**Crossover from linear to quadratic splitting.** At the zone centre Γ of a zinc-blende crystal, spin–orbit coupling leaves a fourfold level. Along [001] it separates into two pairs. Because the crystal lacks an inversion centre, the splitting $\Delta$ contains a part linear in the distance $q$ from Γ, with coefficient $C$, beside the usual quadratic part, set by the Luttinger parameter $\gamma_2$. The quadratic part separates states of different spin projection, while the linear part mixes them. The two therefore combine like the sides of a right triangle:

$$\frac{\Delta}{q}\approx\sqrt{(2C)^2+\left(\frac{2\gamma_2\hbar^2q}{m}\right)^2},$$

where $m$ is the free-electron mass. Cubic terms change this by less than one per cent over the range drawn.

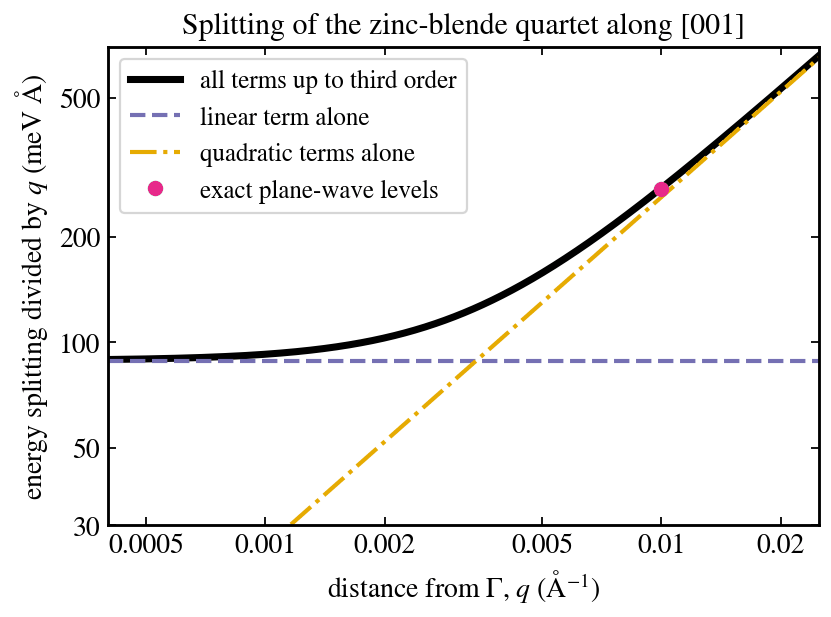

Dividing by $q$ turns the linear law into a plateau and the quadratic law into a rising line. Where the dashed and dash-dotted lines cross, the black curve runs a factor $\sqrt2$ above them. The crossing lies at

$$q^*=\frac{|C|\,m}{\gamma_2\hbar^2},$$

and the splitting there is $\Delta^*\approx2\sqrt2\,|C|\,q^*$, which scales as $C^2/\gamma_2$.

The curves belong to a model crystal, not a named material, computed with a fixed set of 51 plane waves; a larger set changes $C$ appreciably. The scaling carries over to other values.

Take a crystal with the same $\gamma_2$ but three times the $|C|$. The plateau rises threefold and the crossing slides up the unchanged dash-dotted line to three times its present $q$, which brings it almost directly below the magenta point. The splitting at the crossing grows ninefold. At the fixed $q$ of the magenta point, however, the new splitting is about $\sqrt2\times3\times90\ \text{meV Å}\times0.01\ \text{Å}^{-1}\approx3.8$ meV, less than one and a half times the value marked there. A splitting measured well to the right of $q^*$ is thus a weak gauge of $C$; one measured on the plateau gives $2|C|$ directly.